# Resistivity drift and type conversion by double thermal donors

## Problem

A model seed-end section of a boron-doped silicon ingot stays near 450 °C for a time $t$ and is then cooled to 300 K. The acceptor density is $N_A=$ 10¹⁵ cm⁻³. Thermal donors form at an assumed constant rate $g=$ 1.25 × 10¹⁰ cm⁻³ s⁻¹, starting from none, and their density $N_{TD}=gt$ is unchanged by cooling.

At 300 K the assumed intrinsic density is $n_i=$ 10¹⁰ cm⁻³. The assumed mobilities, independent of $N_{TD}$, are $\mu_p=$ 450 cm² V⁻¹ s⁻¹ for holes and $\mu_n=$ 1400 cm² V⁻¹ s⁻¹ for electrons. Every acceptor carries charge $-q$ and every thermal donor $+2q$, with $q>0$ the elementary charge. There are no other charged defects, and the carriers are nondegenerate and in equilibrium.

Find

1. the residence time at which the section changes type;
2. the resistivity for $t=0$, $t_1=$ 20000 s and $t_2=$ 70000 s;
3. the resistivity at the change of type, and its maximum.

## Solution

**Result.** With the net acceptor density $D=N_A-2N_{TD}$,

$$p\simeq N_A-2N_{TD}\quad(D\gg n_i),\qquad n\simeq 2N_{TD}-N_A\quad(-D\gg n_i).$$

The type changes at $N_{TD}=N_A/2$, where $p=n=n_i$. The resistivity stays finite there, and its maximum lies slightly on the p-type side if $\mu_n>\mu_p$.

**Carrier densities.** Charge neutrality and mass action read

$$p+2N_{TD}=n+N_A,\qquad np=n_i^2 .$$

Hence $p-n=D$, and the positive roots are

$$p=\frac D2+\sqrt{\frac{D^2}{4}+n_i^2},\qquad n=-\frac D2+\sqrt{\frac{D^2}{4}+n_i^2}.$$

For $D>0$, $p-D=n=n_i^2/p<n_i^2/D$. For $D<0$, likewise, $n-|D|=p<n_i^2/|D|$. The relative error of the simple formulas is therefore below $(n_i/D)^2$, which is at most 4.0 × 10⁻¹⁰ for the three times in part 2.

**1. Change of type.** Setting $D=0$ gives

$$t_c=\frac{N_A}{2g},$$

which is 40000 s.

**2. Resistivity.** Both carriers conduct:

$$\rho=\frac{1}{q(\mu_p p+\mu_n n)}.$$

Away from $D=0$ this reduces to $1/(q\mu_pD)$ for p-type and $1/(q\mu_n|D|)$ for n-type silicon.

| $t$ (s) | $N_{TD}$ (cm⁻³) | Majority carriers (cm⁻³) | $\rho$ (Ω cm) |
|---|---|---|---|
| 0 | 0 | $p=$ 10¹⁵ | 13.9 |
| 20000 | 2.50 × 10¹⁴ | $p=$ 5.00 × 10¹⁴ | 27.7 |
| 70000 | 8.75 × 10¹⁴ | $n=$ 7.50 × 10¹⁴ | 5.94 |

The resistivity at $t_2$ is below its initial value, although the section has changed from p-type to n-type.

**3. Peak.** At $D=0$,

$$\rho_i=\frac{1}{qn_i(\mu_n+\mu_p)},$$

which is 3.37 × 10⁵ Ω cm. Since $np=n_i^2$, the inequality of arithmetic and geometric means gives

$$\mu_p p+\mu_n n\ge 2n_i\sqrt{\mu_n\mu_p},$$

with equality at $\mu_p p=\mu_n n$, that is, $p=n_i\sqrt{\mu_n/\mu_p}$. Thus

$$\rho_{\max}=\frac{1}{2qn_i\sqrt{\mu_n\mu_p}},\qquad D_*=p-n=n_i\,\frac{\mu_n-\mu_p}{\sqrt{\mu_n\mu_p}} .$$

The maximum is 3.93 × 10⁵ Ω cm, at $D_*=$ 1.20 × 10¹⁰ cm⁻³. Because $D$ falls at the rate $2g$, the peak precedes the change of type by $D_*/(2g)=$ 0.479 s.

The resistivity passes through a finite, rounded maximum just before the type changes, and it falls off more steeply on the n-type side. The plot shows $\rho$ at 300 K against the residence time measured from $t_c$, for $g=$ 1.25 × 10¹⁰ cm⁻³ s⁻¹, $n_i=$ 10¹⁰ cm⁻³, $\mu_p=$ 450 cm² V⁻¹ s⁻¹ and $\mu_n=$ 1400 cm² V⁻¹ s⁻¹.

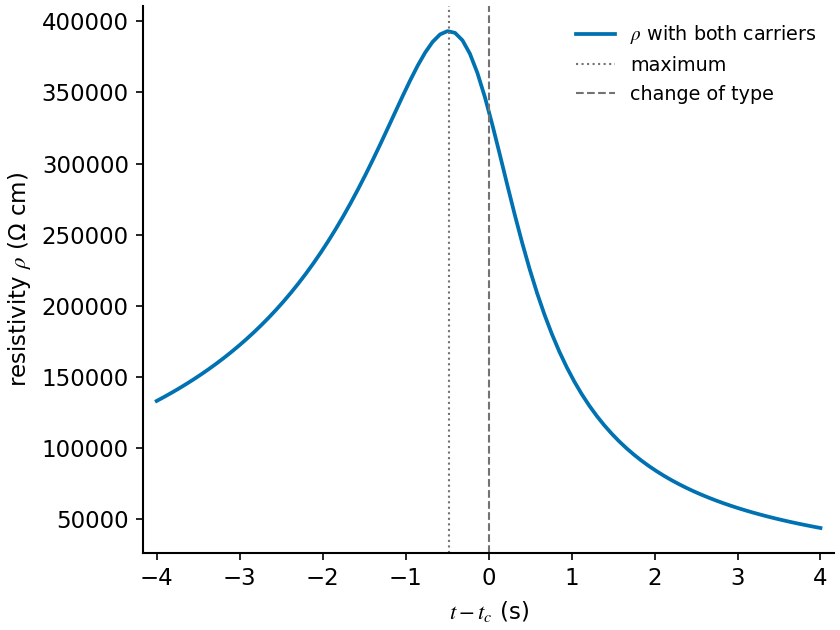

